\section*{Curvature correction to the threshold of a recessed channel}

In a recessed-channel DRAM access transistor the gate fills a trench and the channel follows the trench bottom. Where that bottom is a concave cylinder of radius $r_0$ in a uniformly doped body, the threshold voltage is
\begin{equation}\label{eq:result}
V_{\mathrm{th}}=V_{\mathrm{FB}}+\psi_s+V_0F,\qquad
F=1+\frac{W_d}{3r_0}+\frac{t_{\mathrm{ox}}}{2r_0}+O(r_0^{-2}).
\end{equation}
Here $V_{\mathrm{FB}}$ is the flat-band voltage, $\psi_s$ the band bending at threshold and $t_{\mathrm{ox}}$ the oxide thickness. The depletion width $W_d$ and the depletion-charge term $V_0$ are those of a planar device with the same doping and oxide. We derive \eqref{eq:result} first by solving Poisson's equation around a cylinder, and then from a variational principle that needs no curved solution.

\subsection*{Model and conventions}

The body is p-type, with acceptor density $N$, and is held at the source potential. The elementary charge is $q>0$, and $\varepsilon_s$ and $\varepsilon_{\mathrm{ox}}$ are the absolute permittivities of semiconductor and oxide. The radius $r_0$ is that of the semiconductor--oxide interface. The gate occupies $r<r_0-t_{\mathrm{ox}}$, the oxide $r_0-t_{\mathrm{ox}}<r<r_0$ and the semiconductor $r>r_0$. The depth $z=r-r_0$ is positive in the semiconductor.

The potential $\psi$ is measured from the neutral body. We use the depletion approximation: the charge density is $-qN$ for $0<z<W$ and zero beyond, and both $\psi$ and its slope vanish at the edge $z=W$. Threshold is defined by $\psi(0)=\psi_s=2\phi_F$, where $\phi_F>0$ is the Fermi potential of the body, so $\psi_s$ does not depend on the radius. The gate is an ideal conductor, and the oxide and its interfaces carry no charge. With $V_{\mathrm{ox}}$ the voltage across the oxide,
\begin{equation}\label{eq:balance}
V_{\mathrm{th}}=V_{\mathrm{FB}}+\psi_s+V_{\mathrm{ox}}.
\end{equation}
We write $Q$ for the magnitude of the depletion charge per unit area of the interface at $r_0$.

For a flat interface, Poisson's equation $\psi''=qN/\varepsilon_s$ gives
\begin{equation}\label{eq:flat}
\psi_0(z)=\frac{qN}{2\varepsilon_s}(W_d-z)^2,\qquad
W_d=\sqrt{\frac{2\varepsilon_s\psi_s}{qN}},
\end{equation}
and the charge and oxide voltage are
\begin{equation}\label{eq:V0}
Q_0=qNW_d,\qquad V_0=\frac{Q_0t_{\mathrm{ox}}}{\varepsilon_{\mathrm{ox}}}.
\end{equation}
The quantity to be found is $F=V_{\mathrm{ox}}/V_0$, as a function of
\begin{equation}
x=\frac{W_d}{r_0},\qquad y=\frac{t_{\mathrm{ox}}}{r_0}.
\end{equation}

\subsection*{Route 1: Poisson's equation in cylindrical coordinates}

\paragraph{Semiconductor.}
Let $r_d=r_0+W$ be the radius of the depletion edge. For $r_0<r<r_d$,
\begin{equation}
\frac{1}{r}\frac{d}{dr}\left(r\frac{d\psi}{dr}\right)=\frac{qN}{\varepsilon_s}.
\end{equation}
Integrating twice from $r_d$, where field and potential vanish, gives
\begin{equation}
\frac{d\psi}{dr}=-\frac{qN}{2\varepsilon_s}\,\frac{r_d^2-r^2}{r},\qquad
\psi(r)=\frac{qN}{2\varepsilon_s}\left[r_d^2\ln\frac{r_d}{r}-\frac{r_d^2-r^2}{2}\right].
\end{equation}
Introduce $s=r_d^2/r_0^2-1$. By Gauss's law, $Q=-\varepsilon_s\psi'(r_0)=qNr_0s/2$, so the charge exceeds or falls short of its planar value by the factor
\begin{equation}\label{eq:FQdef}
F_Q=\frac{Q}{Q_0}=\frac{s}{2x}.
\end{equation}
The threshold condition $\psi(r_0)=\psi_s=qNW_d^2/(2\varepsilon_s)$ fixes $s$:
\begin{equation}\label{eq:edge}
x^2=\frac{1}{2}\left[(1+s)\ln(1+s)-s\right].
\end{equation}
Combining \eqref{eq:FQdef} and \eqref{eq:edge},
\begin{equation}\label{eq:FQint}
\frac{1}{F_Q^2}=\frac{2\left[(1+s)\ln(1+s)-s\right]}{s^2}
=2\int_0^1\frac{1-u}{1+su}\,du .
\end{equation}
For $s<1$ the integrand can be expanded as a geometric series, which gives $F_Q^{-2}=1-s/3+s^2/6+O(s^3)$ and hence $F_Q=1+s/6-s^2/24+O(s^3)$. Since $x=s/(2F_Q)$ is analytic in $s$ with slope $1/2$ at the origin, $s$ is in turn a power series in $x$. Iterating $s=2xF_Q$ gives $s=2x+2x^2/3+O(x^3)$, and therefore
\begin{equation}\label{eq:FQ}
F_Q=1+\frac{x}{3}-\frac{x^2}{18}+O(x^3).
\end{equation}

The coefficient $1/3$ has two parts. The depletion width is
\begin{equation}
W=r_0\left(\sqrt{1+s}-1\right)=W_d\left[1-\frac{x}{6}+O(x^2)\right],
\end{equation}
so the curved layer is thinner than the planar one. Its cross-section, however, widens with depth, and $Q=qNW[1+W/(2r_0)]$. The widening contributes $x/2$ and the thinning $-x/6$, which add to $x/3$.

\paragraph{Oxide.}
Gauss's law gives the field in the oxide as $Qr_0/(\varepsilon_{\mathrm{ox}}r)$. Integrating from the gate to the interface,
\begin{equation}
V_{\mathrm{ox}}=\frac{Qr_0}{\varepsilon_{\mathrm{ox}}}\ln\frac{r_0}{r_0-t_{\mathrm{ox}}}
=\frac{Qt_{\mathrm{ox}}}{\varepsilon_{\mathrm{ox}}}\,F_{\mathrm{ox}},
\end{equation}
where, for $y<1$,
\begin{equation}\label{eq:Fox}
F_{\mathrm{ox}}=-\frac{\ln(1-y)}{y}=\int_0^1\frac{du}{1-yu}
=1+\frac{y}{2}+\frac{y^2}{3}+O(y^3).
\end{equation}
This factor exceeds unity because the same flux crosses smaller areas as it approaches the gate.

\paragraph{Product.}
The full factor is $F=F_QF_{\mathrm{ox}}$. Multiplying \eqref{eq:FQ} by \eqref{eq:Fox},
\begin{equation}\label{eq:second}
F=1+\frac{x}{3}+\frac{y}{2}
+\left(-\frac{x^2}{18}+\frac{xy}{6}+\frac{y^2}{3}\right)+O(r_0^{-3}).
\end{equation}
Inserted in \eqref{eq:balance}, the first three terms give \eqref{eq:result}.

The direction of the shift also follows without an expansion. Reducing $r_0$ at fixed $W_d$ and $t_{\mathrm{ox}}$ raises both $x$ and $y$. The right side of \eqref{eq:edge} has derivative $\frac{1}{2}\ln(1+s)>0$, so $s$ rises with $x$. The integral in \eqref{eq:FQint} then falls, and $F_Q$ rises. The integral in \eqref{eq:Fox} rises with $y$. Within the model, a sharper recess bottom therefore has a higher threshold throughout the range $r_0>t_{\mathrm{ox}}$.

\subsection*{Route 2: perturbation of a stationary functional}

Describe the geometry by the area $A(z)$ of the equipotential at depth $z$, divided by the area of the interface:
\begin{equation}
A(z)=1+\kappa z+O(z^2/r_0^2).
\end{equation}
For the concave cylinder $A=r/r_0$, so $\kappa=1/r_0$. We construct functionals whose stationary values generate the charge, and evaluate them on the planar potentials.

\paragraph{Semiconductor.}
For profiles with $\psi(0)=\psi_s$ and $\psi(W)=0$, and with the edge $W$ free, define
\begin{equation}\label{eq:G}
G=\int_0^W A(z)\left[\frac{\varepsilon_s}{2}\psi'^2+qN\psi\right]dz .
\end{equation}
Vary the profile, the edge and the surface potential together. Keeping the potential zero at the moving edge requires $\delta\psi(W)=-\psi'(W)\,\delta W$. An integration by parts then gives
\begin{equation}\label{eq:dG}
\begin{split}
\delta G={}&\int_0^W\left[qNA-\varepsilon_s(A\psi')'\right]\delta\psi\,dz\\
&-\frac{\varepsilon_s}{2}A(W)\,\psi'(W)^2\,\delta W-\varepsilon_s\psi'(0)\,\delta\psi_s .
\end{split}
\end{equation}
At fixed $\psi_s$, the functional is stationary when $\varepsilon_s(A\psi')'=qNA$ and $\psi'(W)=0$. These are Gauss's law and the edge condition of the depletion approximation, so the stationary profile is the physical one. The last term of \eqref{eq:dG} shows that the stationary value $G_*$ obeys
\begin{equation}\label{eq:conj}
\frac{\partial G_*}{\partial\psi_s}=-\varepsilon_s\psi'(0)=Q .
\end{equation}

Now switch on the curvature at fixed $\psi_s$. The profile and the edge change by amounts of order $\kappa$, but stationarity removes these changes from $G_*$ at first order. What remains is the explicit change of $A$, so we may insert the planar profile $\psi_0$ of \eqref{eq:flat} in \eqref{eq:G}. For that profile the two terms in the bracket are equal, and their sum is $(qN)^2(W_d-z)^2/\varepsilon_s$. To first order,
\begin{equation}
G_*=\frac{(qN)^2}{\varepsilon_s}\int_0^{W_d}(1+\kappa z)(W_d-z)^2\,dz
=\frac{(qN)^2}{\varepsilon_s}\left(\frac{W_d^3}{3}+\frac{\kappa W_d^4}{12}\right).
\end{equation}
This depends on $\psi_s$ through $W_d$, with $d\psi_s/dW_d=qNW_d/\varepsilon_s$. Equation \eqref{eq:conj} becomes
\begin{equation}\label{eq:Qvar}
Q=qNW_d\left(1+\frac{\kappa W_d}{3}\right)+O(r_0^{-2}).
\end{equation}

\paragraph{Oxide.}
Let $\chi(z)$ be the potential in the oxide, with $\chi(0)=\psi_s$ and $\chi(-t_{\mathrm{ox}})=\psi_s+V_{\mathrm{ox}}$. The field energy per unit interface area is
\begin{equation}
U=\frac{\varepsilon_{\mathrm{ox}}}{2}\int_{-t_{\mathrm{ox}}}^0A(z)\,\chi'^2\,dz .
\end{equation}
At fixed end values it is stationary when $(A\chi')'=0$, which expresses conservation of flux. Varying $V_{\mathrm{ox}}$ leaves the boundary term $-\varepsilon_{\mathrm{ox}}A\chi'\,\delta V_{\mathrm{ox}}$ at the gate. The conserved flux $-\varepsilon_{\mathrm{ox}}A\chi'$ equals $Q$, because the interface is uncharged. Thus the stationary value obeys $\partial U_*/\partial V_{\mathrm{ox}}=Q$.

By stationarity we may again insert the planar solution, $\chi'=-V_{\mathrm{ox}}/t_{\mathrm{ox}}$. To first order,
\begin{equation}\label{eq:Uvar}
U_*=\frac{\varepsilon_{\mathrm{ox}}V_{\mathrm{ox}}^2}{2t_{\mathrm{ox}}}\left(1-\frac{\kappa t_{\mathrm{ox}}}{2}\right),\qquad
Q=\frac{\varepsilon_{\mathrm{ox}}V_{\mathrm{ox}}}{t_{\mathrm{ox}}}\left(1-\frac{\kappa t_{\mathrm{ox}}}{2}\right).
\end{equation}

\paragraph{Matching.}
Equating the charges in \eqref{eq:Qvar} and \eqref{eq:Uvar} and solving for the oxide voltage gives
\begin{equation}\label{eq:general}
F=\frac{V_{\mathrm{ox}}}{V_0}=1+\kappa\left(\frac{W_d}{3}+\frac{t_{\mathrm{ox}}}{2}\right)+O(r_0^{-2}).
\end{equation}
With $\kappa=1/r_0$ this is \eqref{eq:result}.

\subsection*{What each route assumes}

\paragraph{Both routes.}
The shared premises are uniform doping, constant permittivities, a charge-free oxide of uniform thickness and an ideal gate. Both routes use classical electrostatics in the depletion approximation, with no inversion charge at the threshold $\psi_s=2\phi_F$. Both take the potential to depend on depth alone: the recess bottom is treated as a sector of concentric layers that exchanges no flux with the sidewalls, source or drain. The result is thus the local threshold of the curved section.

\paragraph{Route 1.}
This route assumes a circular cylinder with $r_0>t_{\mathrm{ox}}$. Equations \eqref{eq:FQdef}, \eqref{eq:edge} and the closed form in \eqref{eq:Fox} need no small parameter, and neither does the proof that the threshold rises with curvature. The conditions $x\ll1$ and $y\ll1$ enter when the series are truncated. That these series exist is shown in the derivation.

\paragraph{Route 2.}
This route assumes $|\kappa|W_d\ll1$ and $|\kappa|t_{\mathrm{ox}}\ll1$ from the start. It also takes the stationary solution to depend smoothly on curvature and on $\psi_s$, so that the expansion of $G_*$ may be differentiated term by term. It yields the first order and no estimate of the remainder. In return, it needs no more of the shape than the slope $\kappa=A'(0)$. A concave spherical bottom has $A=(1+z/r_0)^2$ and $\kappa=2/r_0$, so by \eqref{eq:general} its first-order correction is twice that of the cylinder. A convex cylinder, with the gate outside, has $A=1-z/r_0$ and $\kappa=-1/r_0$, so its threshold is lowered.

\subsection*{Example: a heavily doped recess}

Take $r_0$ = 40 nm and $W_d$ = 15 nm. The assumed parameters of the model are an oxide thickness of 4 nm, relative permittivities of 12 for the semiconductor and 4 for the oxide, and $\psi_s$ = 1 V. The results below are those of this model.

Equations \eqref{eq:flat} and \eqref{eq:V0} give $N$ = 5.9 × 10¹⁸ cm$^{-3}$ and $V_0$ = 1.60 V. The expansion parameters are $x$ = 0.375 and $y$ = 0.100. The charge correction is $x/3$ = 0.125 and the oxide correction is $y/2$ = 0.050. To first order, $F$ = 1.175, and the threshold lies 280 mV above the planar value.

Solving \eqref{eq:edge} numerically gives $s$ = 0.839 and $W$ = 14.2 nm. The unexpanded factors are $F_Q$ = 1.118 and $F_{\mathrm{ox}}$ = 1.054, so $F$ = 1.178 and the shift is 285 mV. The first-order shift is smaller than this by 1.9 percent. For these parameters the second-order terms of \eqref{eq:second} partly cancel: $x^2/18$ = 0.0078 is subtracted from $xy/6+y^2/3$ = 0.0096.

The table gives the shift $\Delta V_{\mathrm{th}}=V_0(F-1)$ at several radii, for the same doping and oxide.

\begin{center}
\begin{tabular}{ccccc}
\hline
$r_0$ (nm) & \multicolumn{2}{c}{$F$} & \multicolumn{2}{c}{$\Delta V_{\mathrm{th}}$ (mV)}\\
 & first order & unexpanded & first order & unexpanded\\
\hline
20 & 1.3500 & 1.3690 & 560.0 & 590.5\\
40 & 1.1750 & 1.1784 & 280.0 & 285.4\\
80 & 1.0875 & 1.0882 & 140.0 & 141.0\\
160 & 1.0437 & 1.0439 & 70.0 & 70.2\\
\hline
\end{tabular}
\end{center}

At each listed radius the first-order shift lies below the unexpanded one, and the gap narrows as the radius grows. Halving the radius doubles the first-order shift.

The plot below shows the unexpanded and first-order shifts against $r_0$, together with the charge and oxide terms that add up to the first-order shift, for $W_d$ = 15 nm, $t_{\mathrm{ox}}$ = 4 nm and $V_0$ = 1.60 V. For these parameters the charge term is the larger of the two at every radius. The first-order curve nearly coincides with the unexpanded one at large radii and falls increasingly below it as $r_0$ shrinks toward $W_d$ and beyond.

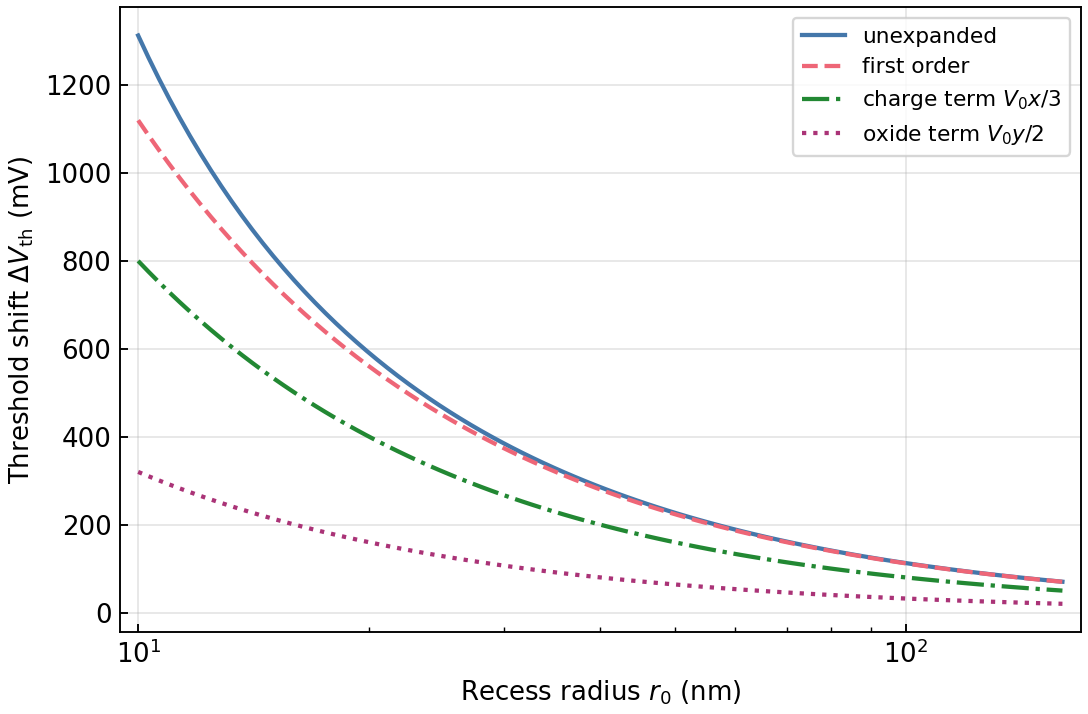

